The velocity ceiling of a ballistic electron in a nonparabolic conduction band

STUDENT: I have an electron in a transistor channel with no collisions. The field keeps pushing, so why should its velocity stop somewhere?

LECTURER: Because of the shape of the band. Let us fix the premises first. The electron stays in one isotropic conduction band. Its energy E and its crystal momentum p are both counted from the band minimum, and they obey

E(1 + aE) = p²/(2m), with E ≥ 0 and a > 0.

Here m is the mass at the band edge, and a, an inverse energy, is the nonparabolicity. We take this relation to hold at every energy the electron reaches. The field is uniform and constant with magnitude F, and q > 0 is the elementary charge. The positive direction is that of the force on the electron, which is opposite to the field. The electron starts at rest at t = 0.

STUDENT: And the claim?

LECTURER: That v(t) = (qFt/m)/√(1 + 2a(qFt)²/m), and that this stays below 1/√(2am) at all times. We shall build it in pieces.

PROBLEM 1. FROM MOMENTUM TO ENERGY

LECTURER: Solve the band relation for E as a function of p. Then show that the result turns into the parabolic energy p²/(2m) when a goes to zero.

Solution

STUDENT: It is a quadratic equation in E:

aE² + E − p²/(2m) = 0.

Its discriminant is 1 + 2ap²/m, so

E = [−1 ± √(1 + 2ap²/m)]/(2a).

That makes two energies for one momentum. Which one do I believe?

LECTURER: Test them against the premise E ≥ 0. With the minus sign the bracket is negative for every p, so that root is out. With the plus sign the bracket vanishes at p = 0 and is positive elsewhere. Let us name the square root, since it will return in every step:

G = √(1 + 2ap²/m), E = (G − 1)/(2a), and therefore G = 1 + 2aE.

STUDENT: Now I let a go to zero and get zero divided by zero.

LECTURER: Multiply numerator and denominator by G + 1. The numerator becomes G² − 1 = 2ap²/m, and the factor 2a cancels:

E = (p²/m)/(1 + G).

STUDENT: Then G goes to 1 and E goes to p²/(2m). Fine. And for a > 0 and p ≠ 0 we have G > 1, so the energy lies below the parabolic one at the same momentum.

LECTURER: That is the first sign of what is coming. The energy curve climbs less steeply than the parabola, and the slope of that curve is what we need next.

PROBLEM 2. FROM ENERGY TO VELOCITY

LECTURER: Find the velocity of the electron as a function of its momentum, and then as a function of its energy.

Solution

STUDENT: Why is there anything to find? Momentum is mass times velocity, so I would write v = p/m.

LECTURER: Here p is ħ times the wave vector, counted from the minimum. The electron is a wave packet, and the packet moves with the group velocity, the derivative of angular frequency with respect to wave vector. With E = ħω and p = ħk, up to constant offsets that the derivative removes, this is

v = dE/dp.

Your v = p/m follows from it when E = p²/(2m). With our band relation we have to differentiate again.

STUDENT: I differentiate both sides of E(1 + aE) = p²/(2m) with respect to p:

(1 + 2aE) dE/dp = p/m.

So v = p/[m(1 + 2aE)] = p/(mG).

LECTURER: Written out,

v = (p/m)/√(1 + 2ap²/m).

Check it from the explicit energy too. The derivative of G is 2ap/(mG), and dividing by 2a gives p/(mG) again.

STUDENT: And as a function of energy?

LECTURER: Replace p by √(2mE(1 + aE)):

v = √(2E(1 + aE)/m)/(1 + 2aE).

STUDENT: Could I not have saved all this by setting E = ½mv²?

LECTURER: Put our velocity into your right-hand side:

½mv² = E(1 + aE)/(1 + 2aE)².

For E > 0 the square in the denominator exceeds 1 + aE, so ½mv² is smaller than E. Your shortcut would overstate the velocity at a given energy.

PROBLEM 3. FROM VELOCITY TO TIME

LECTURER: Find v(t) for the electron that starts at rest. Then find its acceleration.

Solution

STUDENT: At rest means v = 0, and v = p/(mG) vanishes at p = 0. So p(0) = 0.

LECTURER: Good. The semiclassical equation of motion for one band in an electric field is dp/dt = qF with our sign convention. The force is constant, so

p(t) = qFt.

STUDENT: Wait. If the electron gets heavier as it speeds up, should that not slow down the growth of p?

LECTURER: No mass occurs in dp/dt = qF. The band shape enters when we translate momentum into velocity:

v(t) = (qFt/m)/√(1 + 2a(qFt)²/m).

STUDENT: I would still like to see the growing mass. From Problem 2 the ratio p/v equals mG. So I put mG into Newton's law and write dv/dt = qF/(mG).

LECTURER: Let us compute the acceleration instead of guessing it. By the chain rule dv/dt = qF · dv/dp, and

dv/dp = 1/(mG) − p · [2ap/(mG)]/(mG²) = [G² − 2ap²/m]/(mG³) = 1/(mG³).

In the last step G² − 2ap²/m = 1 was used. Hence

dv/dt = (qF/m)/G³.

STUDENT: So there are two masses?

LECTURER: There are two ratios. Momentum over velocity is mG. Force over acceleration, for motion along the force, is mG³. They agree at p = 0, where G = 1.

STUDENT: Does it matter much if I mix them up?

LECTURER: It destroys the result. Integrate your version from rest, using dp = qF dt:

∫ dp/(mG) = arsinh(p√(2a/m))/√(2am).

The inverse hyperbolic sine grows without bound, so your electron would have no ceiling at all. The correct acceleration falls off fast enough for the velocity to converge, as the next problem shows.

PROBLEM 4. THE CEILING

LECTURER: Show that v(t) < 1/√(2am) at every finite time, and that no smaller number would serve as a bound. Say what sets the time scale of the approach.

Solution

STUDENT: I can let t go to infinity. Then the 1 under the root drops out, qFt cancels, and I get 1/√(2am). But a limit does not tell me that the velocity never overshoots on the way.

LECTURER: A fair objection. So take the reciprocal square of v = p/(mG) for p > 0:

1/v² = m²(1 + 2ap²/m)/p² = (m/p)² + 2am.

Now define two velocities,

v₀ = p/m = qFt/m and v_c = 1/√(2am).

The first is what a parabolic band would give, and the second is the proposed ceiling. Then

1/v² = 1/v₀² + 1/v_c².

STUDENT: Both terms on the right are positive, so 1/v² exceeds each of them. That means v < v_c and also v < v₀ at every finite t > 0.

LECTURER: And at t = 0 the velocity is zero, which is below v_c as well. As t grows, 1/v₀² falls to zero, so v rises towards v_c and comes as close as you like. Any smaller bound would be crossed at some finite time.

STUDENT: Then I turn up the field and push through the ceiling.

LECTURER: Look for F in v_c. It is not there. The field enters v(t) through the product Ft, so a stronger field makes the electron run through the same sequence of velocities sooner. The time scale is

τ = √(m/(2a))/(qF), which gives v₀/v_c = t/τ and v = v_c (t/τ)/√(1 + (t/τ)²).

At t = τ the electron has reached v_c/√2. Doubling the field halves τ and leaves v_c where it was.

STUDENT: What if a collision kicks the electron forward? You assumed there were none.

LECTURER: The absence of collisions was used for p = qFt. The bound itself used v = p/(mG), which holds for the magnitude of any momentum in this isotropic band. So every state of the band has a speed below v_c. A collision that leaves the electron in the band puts it into another such state. An average of velocities cannot exceed the average of the speeds, so the drift velocity of a population in this band is below v_c too.

STUDENT: At least a heavy electron must have a lower ceiling than a light one.

LECTURER: At equal a, yes. In general the product am decides. Take a model nitride band with an assumed edge mass of 0.2 free-electron masses and an assumed nonparabolicity of 0.2 per eV. Its ceiling is 1480 km/s. Keep that number for the last problem, where a lighter band will meet it.

PROBLEM 5. DISTANCE, AND THE PRICE OF GETTING CLOSE

LECTURER: Find how far the electron has travelled at time t. Then find the time and the energy at which it has reached a fraction r of the ceiling, with 0 < r < 1.

Solution

STUDENT: For the distance I integrate v(t)?

LECTURER: You may, but energy does the integral for you. By the chain rule

dE/dt = (dE/dp)(dp/dt) = v · qF.

Both E and the distance x start from zero, so E = qFx. With p = qFt we have G = √(1 + (t/τ)²), and therefore

x(t) = [√(1 + (t/τ)²) − 1]/(2aqF).

STUDENT: Something bothers me. The velocity levels off, yet the field goes on doing work. Where does the energy go?

LECTURER: It stays with the electron. In E = (G − 1)/(2a) the energy grows with G without bound, within the premise that the band relation continues to hold. Close to the ceiling dE/dt approaches qFv_c, a constant power. The velocity is the slope of E against p, and that slope converges while E itself keeps rising.

STUDENT: Then the mean velocity x/t should also approach the ceiling, but later.

LECTURER: Show it. Since v_cτ = 1/(2aqF), the distance is x = v_cτ[√(1 + (t/τ)²) − 1]. Divide by t and multiply above and below by the root plus 1:

x/t = v_c (t/τ)/[1 + √(1 + (t/τ)²)].

STUDENT: Compared with v(t), the denominator has an extra 1. So the mean velocity is smaller than the final one, and for long times the ratio of the two goes to 1.

LECTURER: Right. Now the fraction r. Set v = r v_c:

r = (t/τ)/√(1 + (t/τ)²).

STUDENT: Squaring gives r²(1 + (t/τ)²) = (t/τ)², so

t_r = τ r/√(1 − r²).

At that moment G = √(1 + r²/(1 − r²)) = 1/√(1 − r²), and the energy is

E_r = [1/√(1 − r²) − 1]/(2a).

LECTURER: Notice that E_r contains neither the field nor the mass. It is fixed by r and a. As r goes to 1, both the time and the energy diverge, so the ceiling itself is not reached in any finite time.

PROBLEM 6. A CHANNEL OF THE In0.53Ga0.47As KIND

LECTURER: Now the application. An electron starts at rest in an In0.53Ga0.47As channel and is accelerated without collisions by 20 kV/cm for 100 fs. Find its final velocity, its energy, the distance covered and the ceiling.

STUDENT: For that I need m and a.

LECTURER: We treat a model channel. Its edge mass is assumed to be 0.04 free-electron masses, and its nonparabolicity is assumed to be 1.2 per eV. All results below belong to this model.

Solution

STUDENT: First the momentum. From p = qFt, the wave vector p/ħ is 0.304 per nm. Dividing p by m gives the parabolic velocity

v₀ = qFt/m = 879 km/s.

LECTURER: Next the ceiling and the time scale:

v_c = 1/√(2am) = 1350 km/s,
τ = √(m/(2a))/(qF) = 154 fs.

STUDENT: The pulse is shorter than τ, and v₀ is below v_c. So can I just ignore the ceiling and quote v₀?

LECTURER: Compute before you decide. The ratio t/τ is 0.650, and its square is the term 2a(qFt)²/m under the root. So G = 1.19, and

v = v₀/G = 737 km/s.

The parabolic value is larger than this by 19.3 percent.

STUDENT: So the correction acts long before the ceiling is near. How near is it?

LECTURER: The velocity stands at a fraction 0.545 of v_c. The energy and the distance follow from G:

E = (G − 1)/(2a) = 80.2 meV,
x = E/(qF) = 40.1 nm.

STUDENT: Let me check those against each other. The distance over the time is a mean velocity of 401 km/s, and it is below the final velocity, as Problem 5 demands.

LECTURER: Good. Now predict what happens if the field is doubled and the time is kept.

STUDENT: For a parabolic band the velocity would double. Here t/τ doubles, and I get

v = 1070 km/s,

which is 1.45 times the earlier value. The ceiling has not moved.

The velocity v(t) is plotted against time for fields of 20 and 40 kV/cm, with the edge mass held at 0.04 free-electron masses and a at 1.2 per eV. The stronger field brings the electron to each velocity in half the time, but both curves bend over towards the same ceiling and stay below it.

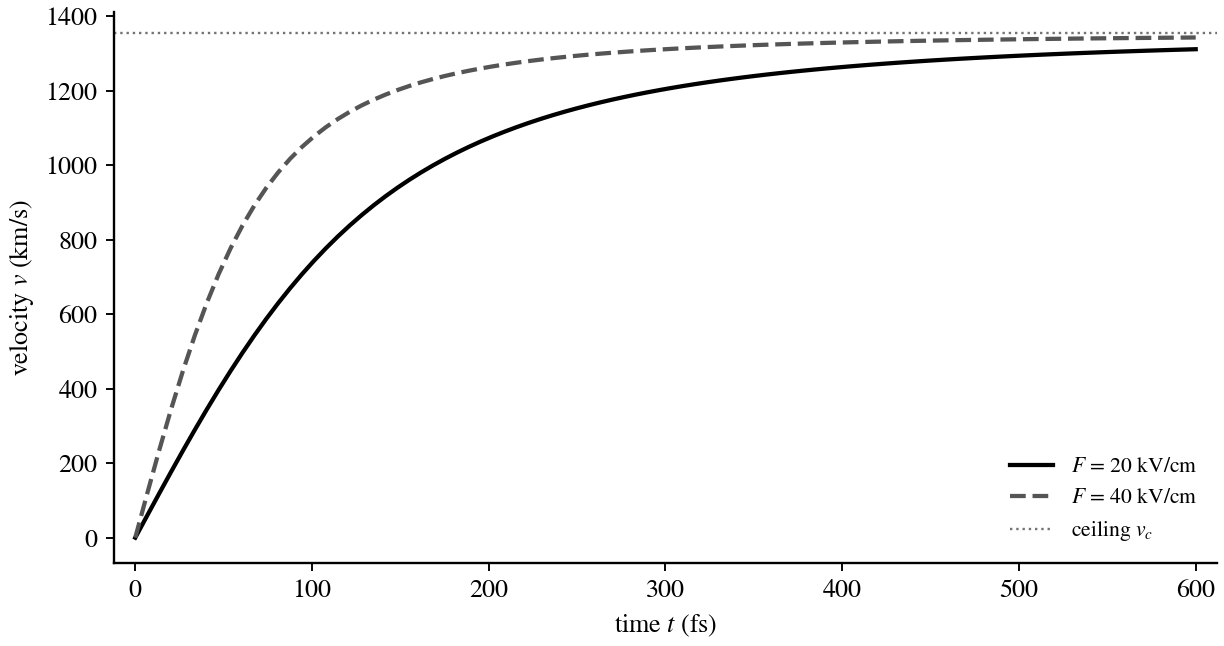

LECTURER: And how long would the original field need to bring the electron to a fraction 0.9 of the ceiling?

STUDENT: From t_r = τ r/√(1 − r²) I find 318 fs. The energy at that point is 539 meV. That needs the band relation and the absence of collisions to hold all the way.

LECTURER: Yes, those are the premises of the formula, and the number inherits them.

STUDENT: Then let me attack the other weak spot. You assumed a. Suppose it is twice as large.

LECTURER: Use 1/v² = 1/v₀² + 1/v_c². The first term does not contain a, so it stays. The second equals 2am, so it doubles. The final velocity becomes 648 km/s, a drop of 12.2 percent. The ceiling drops by the factor √2, to 957 km/s.

STUDENT: So the ceiling is the more sensitive of the two.

LECTURER: It has to be, because the term 1/v₀² shields v from a change in a, and v_c has no such term. Now bring back the model nitride band from Problem 4.

STUDENT: Its ceiling was 1480 km/s, which is higher than the 1350 km/s here, although its edge mass is larger. So in the same field and the same time the nitride model should win?

LECTURER: Calculate it.

STUDENT: The momentum qFt is the same. With the nitride parameters I get v = 175 km/s. That is lower than the 737 km/s of the light band. The order is reversed!

LECTURER: The same sum explains it. At short times 1/v₀² = (m/p)² rules, and the light mass wins. At long times 1/v_c² = 2am remains, and the smaller product am wins. The two models have equal velocities at the momentum where their sums are equal.

STUDENT: Then I can state the answer. After 100 fs in 20 kV/cm the model electron moves at 737 km/s, and for as long as it stays in this band no field and no waiting time will carry it to 1350 km/s.